Dear colleague,

Your 2.4 GHz CMOS power amplifier is to work into 5 Ω, while the antenna is a resistance of 50 Ω. One series and one shunt reactance can make that conversion without loss, provided that the shunt element sits across the larger resistance. I shall first put it on the wrong side, so that you can see how the mistake shows itself.

**Conventions.** Write $R_L$ for the low resistance, wanted at the amplifier, and $R_H>R_L$ for the high one, the antenna. Time dependence is $e^{+j\omega t}$, so a coil has positive reactance and a capacitor negative reactance. Voltages and currents are peak amplitudes. The antenna is taken as purely resistive, and the coil and capacitor as ideal and lossless. The design frequency is $\omega_0=2\pi f_0$.

## A wrong attempt

**This attempt is wrong, and so is its answer.**

- **W1.** The amplifier is the low-resistance side. Put the shunt capacitor $C$ directly across its terminals, and run the series coil $L$ from there to the antenna.
- **W2.** The section changes the resistance by the factor $1+Q^2$, so $1+Q^2=R_H/R_L$ and $Q=\sqrt{R_H/R_L-1}$, which is 3.
- **W3.** The coil has reactance $QR_L$, or 15 Ω, and the capacitor has reactance of magnitude $R_H/Q$, or 16.7 Ω. At 2.4 GHz these are 0.995 nH and 3.98 pF.
- **W4.** The amplifier therefore sees a pure resistance $R_L$, that is, 5 Ω. **(Wrong.)**

## The symptom

Compute the admittance at the amplifier terminals for the circuit of W1, leaving the series reactance $X$ and the shunt susceptance $B$ free:

$$
Y=jB+\frac{1}{R_H+jX}
=\frac{R_H}{R_H^2+X^2}+j\left(B-\frac{X}{R_H^2+X^2}\right).
$$

The shunt element contributes nothing to the real part, and a nonzero series reactance reduces it:

$$
\operatorname{Re}Y=\frac{R_H}{R_H^2+X^2}\le\frac{1}{R_H}<\frac{1}{R_L}.
$$

A pure resistance $R_L$ requires $\operatorname{Re}Y=1/R_L$, here 0.200 Ω⁻¹. The circuit cannot exceed $1/R_H$, here 0.0200 Ω⁻¹. W4 thus contradicts W1, and no other choice of coil and capacitor removes the contradiction.

## The faulty line

The fault is in **W1**: the shunt element is on the low-resistance side. W2 then borrows a relation that belongs to the other arrangement. With the coil next to the antenna, the parallel equivalent of the pair has resistance

$$
R_{\rm par}=\frac{R_H^2+X^2}{R_H}=R_H\left(1+\frac{X^2}{R_H^2}\right),
$$

which is larger than $R_H$ for any nonzero $X$. The step that was meant to lower the resistance raises it.

## The mended derivation

Put the shunt reactance $X_p$ across the antenna. The two in parallel have the impedance

$$
Z_p=\frac{jX_pR_H}{R_H+jX_p}
=\frac{R_HX_p^2}{R_H^2+X_p^2}
+j\,\frac{R_H^2X_p}{R_H^2+X_p^2}.
$$

Define $Q=R_H/|X_p|$. The real part becomes

$$
\operatorname{Re}Z_p=\frac{R_H}{1+Q^2}.
$$

A series reactance leaves this real part unchanged, so it must already equal $R_L$:

$$
1+Q^2=\frac{R_H}{R_L},\qquad
Q=\sqrt{\frac{R_H}{R_L}-1}.
$$

The imaginary part has the sign of $X_p$ and the magnitude

$$
|\operatorname{Im}Z_p|=\frac{R_HQ}{1+Q^2}=QR_L.
$$

The series reactance $X_s$, placed between this combination and the amplifier, has to cancel it. Hence

$$
\boxed{|X_s|=QR_L,\qquad |X_p|=\frac{R_H}{Q},\qquad X_sX_p<0.}
$$

The two choices of sign give two designs:

| Series element, at the amplifier | Shunt element, across the antenna |
|---|---|
| coil, $L=QR_L/\omega_0$: 0.995 nH | capacitor, $C=Q/(\omega_0R_H)$: 3.98 pF |
| capacitor, $C'=1/(\omega_0QR_L)$: 4.42 pF | coil, $L'=R_H/(\omega_0Q)$: 1.11 nH |

You can check the first design from the antenna side. Terminate the amplifier port in $R_L$ and look back into the network:

$$
\frac{1}{R_L+jQR_L}+\frac{jQ}{R_H}
=\frac{1-jQ}{R_L(1+Q^2)}+\frac{jQ}{R_H}
=\frac{1}{R_H}.
$$

The last step uses $R_L(1+Q^2)=R_H$. The section therefore matches in both directions.

It does so at one frequency. With $L$ and $C$ fixed, the resistance seen by the amplifier is

$$
\operatorname{Re}Z(\omega)=\frac{R_H}{1+(\omega CR_H)^2},
$$

which falls strictly as $\omega>0$ rises and so passes through $R_L$ once, at $\omega_0$. In the second design the corresponding expression is $R_H/[1+(R_H/\omega L')^2]$. It rises strictly, and again passes through $R_L$ once.

How does the resistance seen by the amplifier change when the frequency leaves $f_0$? The plot shows $\operatorname{Re}Z$ against $f=\omega/2\pi$ for both designs, with the antenna at 50 Ω and the component values fixed by the match at 2.4 GHz. The two curves cross at the design frequency, where both equal 5 Ω, and on either side of it they depart from this value in opposite directions.

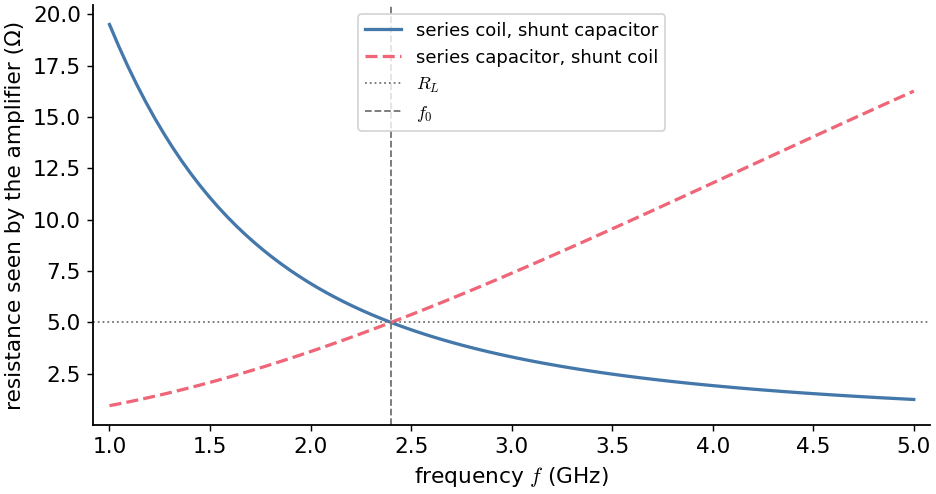

## The size of the error

The wrong attempt and the first correct design use the same two parts. The difference is the node to which the capacitor is connected: the amplifier end of the coil in W1, the antenna end in the correct circuit.

With the W1 connection, the amplifier sees a series resistance of 5.55 Ω together with a capacitive reactance of magnitude 16.5 Ω. The series resistance differs from the target by 11.0 percent, so that number alone does not show the full fault. The parallel form exposes it: the parallel resistance is 54.5 Ω instead of 5 Ω.

The parallel form also gives the power. For a voltage amplitude $V$ held fixed at the amplifier terminals, the mean power into the network is $\tfrac12V^2\operatorname{Re}Y$, and all of it reaches the antenna because the elements are lossless. Relative to the intended power $V^2/(2R_L)$, the W1 circuit delivers

$$
\frac{P_{\rm wrong}}{P_{\rm right}}
=\frac{R_LR_H}{R_H^2+Q^2R_L^2}
=\frac{r}{r^2+r-1},
\qquad r=\frac{R_H}{R_L}.
$$

For your resistances this fraction is 0.0917, a shortfall of 10.4 dB. With an assumed amplitude of 1 V, the antenna receives 9.17 mW instead of 100 mW.

The fraction equals 1 at $r=1$, and its derivative,

$$
\frac{d}{dr}\,\frac{r}{r^2+r-1}=-\frac{r^2+1}{(r^2+r-1)^2},
$$

is negative for $r>1$. At fixed voltage amplitude, the penalty for the misplaced capacitor therefore grows with the resistance ratio. Moving the capacitor to the antenna end of the coil restores the 5 Ω load at 2.4 GHz, with both component values unchanged.